# g tensor and hyperfine pattern of the V_K centre

A V_K centre is a hole shared equally by two neighbouring halide ions, which form a molecular ion $X_2^-$. This page derives its $g$ tensor and hyperfine tensor from a one-shell model and then evaluates them for $I_2^-$ in NaI.

## Premises and conventions

1. The ion has an inversion centre and axial symmetry about $z$. A splitting of $\pi_x$ from $\pi_y$ by the crystal is left out.
2. The orbitals are built from one $p$ shell per atom. Overlap and two-centre matrix elements are dropped. The configuration is $\sigma_g^2\pi_u^4\pi_g^4\sigma_u^1$, with $\Delta=E(\sigma_u)-E(\pi_u)>0$.
3. Spin-orbit coupling is $\zeta\,\mathbf l\cdot\mathbf s$ on each atom, with $\zeta>0$.
4. Angular momenta are dimensionless, $\mu_B>0$ and $g_e>0$. The Zeeman term is $\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S)$.
5. Magnetic and hyperfine terms act to first order within the ground doublet.

## Step 1: reduce the problem to one hole

With all $p$ axes parallel, the odd orbitals are $\phi_i=(p_{i1}+p_{i2})/\sqrt2$. Here $\phi_z$ is $\sigma_u$, and $\phi_x,\phi_y$ are $\pi_u$. The even orbitals carry a minus sign instead.

The sum of the two atomic operators $\mathbf l_A$ has the atomic matrix elements between odd orbitals. Between odd and even orbitals the two atomic contributions cancel. The hole therefore stays in the odd set, which behaves as a shell with $L=1$.

Taking the orbital moment about the molecular centre adds $\mathbf R_A\times\mathbf p/\hbar$ on each atom. Its one-centre elements between $p$ orbitals vanish because $\mathbf p$ is odd under inversion about the atom.

A filled shell lacking one electron in the spin orbital $\varphi$ gives minus the matrix elements of $\varphi$, apart from a constant. Label the hole by the time-reversed orbital. Operators that are odd under time reversal ($\mathbf L$, $\mathbf S$) then keep their sign, and even ones (orbital energy, $\mathbf L\cdot\mathbf S$) change it. With $\Pi$ the projector on $\sigma_u$,

$$H_0=\Delta(1-\Pi)-\zeta\,\mathbf L\cdot\mathbf S .$$

## Step 2: find the ground doublet

$H_0$ conserves $m_J=m_L+m_S$. In the basis $|0\uparrow\rangle,|1\downarrow\rangle$ with $m_J=1/2$, the identity $\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+)$ gives

$$H_0=\begin{pmatrix}0&-\zeta/\sqrt2\\-\zeta/\sqrt2&\Delta+\zeta/2\end{pmatrix}.$$

The basis $|0\downarrow\rangle,|{-1}\uparrow\rangle$ gives the same matrix. The lower states are

$$|+\rangle=c\,|0\uparrow\rangle+s\,|1\downarrow\rangle,\qquad |-\rangle=c\,|0\downarrow\rangle+s\,|{-1}\uparrow\rangle,$$

$$c=\cos\theta,\quad s=\sin\theta,\quad \tan2\theta=\frac{\sqrt2\,\zeta}{\Delta+\zeta/2},\quad 0<\theta<\pi/4 .$$

The remaining states, with $m_J=\pm3/2$, lie at $\lambda=\Delta-\zeta/2$. Since $\det(H_0-\lambda)=-\Delta\zeta<0$ for the matrix above, $\lambda$ lies between its two eigenvalues. The doublet $|\pm\rangle$ is therefore the ground state.

## Step 3: read off the g tensor

Treat $|\pm\rangle$ as an effective spin 1/2. Then $g_\parallel=2\langle+|L_z+g_eS_z|+\rangle$ and $g_\perp=\langle+|L_++g_eS_+|-\rangle$. The raising operators give $\langle+|S_+|-\rangle=c^2$ and $\langle+|L_+|-\rangle=2\sqrt2\,cs$, so

$$g_\parallel=g_e-2(g_e-1)s^2,\qquad g_\perp=g_ec^2+2\sqrt2\,cs .$$

For small $\zeta/\Delta$, $\theta\simeq\zeta/(\sqrt2\Delta)$, and

$$\boxed{g_\perp-g_e\simeq\frac{2\zeta}{E(\sigma_u)-E(\pi_u)}>0,\qquad g_\parallel-g_e\simeq-(g_e-1)\frac{\zeta^2}{\Delta^2}}$$

The perpendicular shift is of first order and the parallel shift of second order.

## Step 4: hyperfine tensor of a pure σ_u hole

Let each nucleus have the moment $g_n\mu_N\mathbf I$, and define $K=(\mu_0/4\pi)g_e\mu_Bg_n\mu_N$. The dipolar coupling to the electron spin is

$$K\,\frac{3(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)-\mathbf S\cdot\mathbf I}{r^3},\qquad \mathbf n=\mathbf r/r .$$

In a $p_z$ orbital $\langle n_z^2\rangle=3/5$ and $\langle n_x^2\rangle=\langle n_y^2\rangle=1/5$. The angular factors are thus $4/5$ along $z$ and $-2/5$ across it. Each nucleus sees half of the hole, so the dipolar tensor is $(-b,-b,2b)$ with

$$b=\tfrac15K\langle r^{-3}\rangle .$$

A small $s$ admixture in $\sigma_u$ adds the contact coupling $a=\tfrac23\mu_0g_e\mu_Bg_n\mu_N|\psi_{\sigma_u}(\mathbf R_A)|^2$. Its weight is dropped from the normalisation and from all other terms. At $\theta=0$,

$$\boxed{A_\parallel=a+2b,\qquad A_\perp=a-b}$$

## Step 5: include the spin-orbit admixture

The state $|\pm\rangle$ also carries orbital moment, which couples to the nucleus. Within the $p$ shell,

$$3n_in_j-\delta_{ij}\;\to\;\tfrac45\delta_{ij}-\tfrac35(L_iL_j+L_jL_i).$$

Both sides are symmetric traceless tensors, so the Wigner–Eckart theorem makes them proportional. The $zz$ element $4/5$ in $p_z$ fixes the factor. The coupling of one nucleus is then $\mathbf I\cdot\mathbf N$, with

$$\mathbf N=a\,\Pi\,\mathbf S+\frac{5b}{2}\left[\frac{2}{g_e}\mathbf L+\frac45\mathbf S-\frac35\{\mathbf L,\mathbf L\cdot\mathbf S\}\right].$$

The braces denote the anticommutator. The matrix elements from Step 2 give

$$\langle+|\{L_z,\mathbf L\cdot\mathbf S\}|+\rangle=\sqrt2\,cs-s^2,\qquad \langle+|\{L_+,\mathbf L\cdot\mathbf S\}|-\rangle=2-\sqrt2\,cs .$$

Inserting them in $A_\parallel=2\langle+|N_z|+\rangle$ and $A_\perp=\langle+|N_+|-\rangle$ yields

$$A_\parallel=ac^2+b\left[2c^2+s^2-3\sqrt2\,cs+\frac{10}{g_e}s^2\right],$$

$$A_\perp=ac^2+b\left[2c^2-3+\left(\frac{3}{\sqrt2}+\frac{10\sqrt2}{g_e}\right)cs\right].$$

To first order these are $a+2b-3b\,\zeta/\Delta$ and $a-b+(3/2+10/g_e)\,b\,\zeta/\Delta$. The boxed pair of Step 4 is their limit for $\zeta/\Delta\to0$.

## Step 6: count the lines

Inversion makes the two hyperfine tensors equal. Take $\mathbf B$ along a principal axis, with electron Zeeman energy large compared with the hyperfine energy. Leave out nuclear Zeeman and quadrupole terms. To first order in $A$ the levels are

$$E=m_S\,(g\mu_BB+AM),\qquad M=m_1+m_2 .$$

Transitions with $\Delta m_S=1$ and unchanged $m_1,m_2$ at frequency $\nu$ occur at

$$B_M=\frac{h\nu-AM}{g\mu_B}.$$

$M$ runs from $-2I$ to $2I$ in unit steps, which makes $4I+1$ lines. For given $M$, $m_1$ runs from $\max(-I,M-I)$ to $\min(I,M+I)$, which is $2I+1-|M|$ values. With equal nuclear populations and transition strengths, the line weights are therefore triangular:

$$\boxed{4I+1\ \text{lines},\qquad w_M=2I+1-|M|}$$

## Illustration: I₂⁻ in NaI

In rock salt, neighbouring anions are joined along $\langle110\rangle$, so the centre has six possible axes. For $\mathbf B\parallel[110]$ one axis is parallel to the field and one, $[1\bar10]$, is perpendicular. The other four have direction cosine 1/2 in magnitude and are not evaluated here.

The nuclear spin is given as $I=5/2$ and the frequency as 35 GHz. The model uses these assumed parameters: $\zeta$ = 0.6 eV, $\Delta$ = 2.4 eV, $a/h$ = 300 MHz and $b/h$ = 400 MHz. They give $\theta$ = 0.152 rad and the following values.

| Quantity | $\mathbf B\parallel$ axis | $\mathbf B\perp$ axis |
|---|---|---|
| $g$, lowest-order formula | 1.940 | 2.502 |
| $g$, full doublet | 1.956 | 2.380 |
| $A/h$, pure $\sigma_u$ hole (MHz) | 1100 | −100 |
| $A/h$, full doublet (MHz) | 875 | 425 |
| Centre of pattern (mT) | 1278 | 1051 |
| Line spacing (mT) | 32.0 | 12.8 |

The last two rows use the full-doublet values. Each of the two orientations gives eleven lines with weights 1, 2, 3, 4, 5, 6, 5, 4, 3, 2, 1. The parallel pattern spans 320 mT and the perpendicular one 128 mT.

In this model the first-order formula overestimates $g_\perp$, and the spin-orbit admixture reverses the sign of $A_\perp$. Here $a$ and $b$ must therefore be extracted with the formulas of Step 5, since $a-b$ has the wrong sign for $A_\perp$.

Step 5 is illustrated by plotting $A_\parallel/h$ and $A_\perp/h$ against $\zeta$, for the full doublet and to first order, with $\Delta$ = 2.4 eV, $a/h$ = 300 MHz and $b/h$ = 400 MHz held fixed. The perpendicular coupling starts negative and changes sign well below the assumed $\zeta$, while the parallel coupling falls. As $\zeta$ grows, the first-order lines run increasingly above the full result for $A_\perp$ and below it for $A_\parallel$.

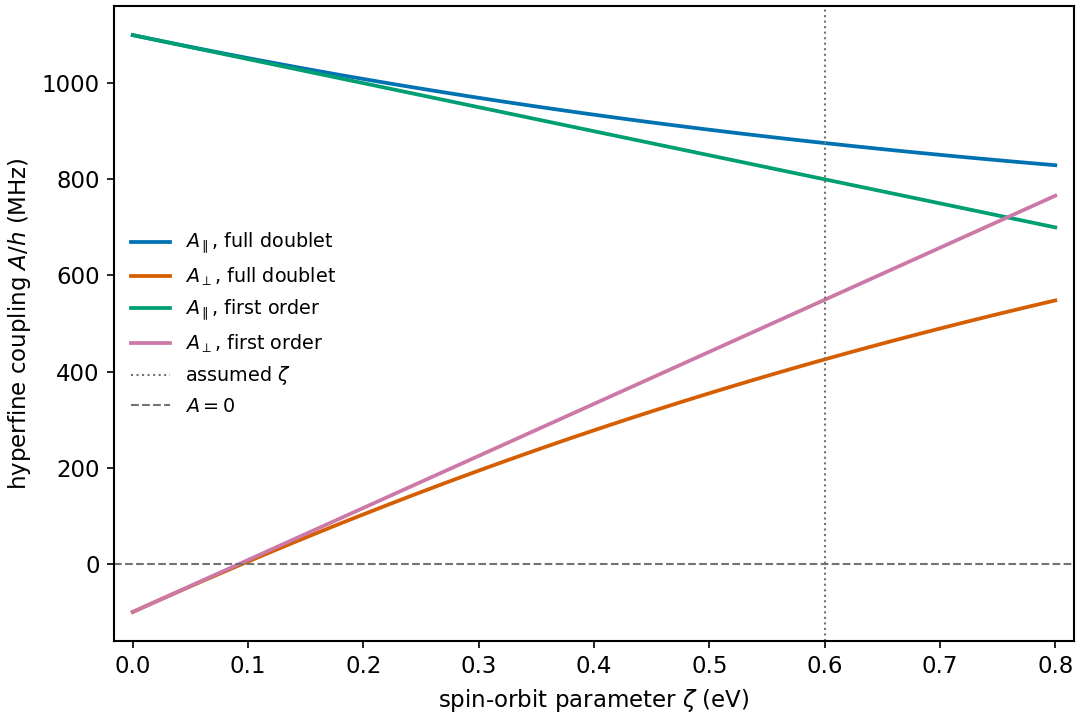

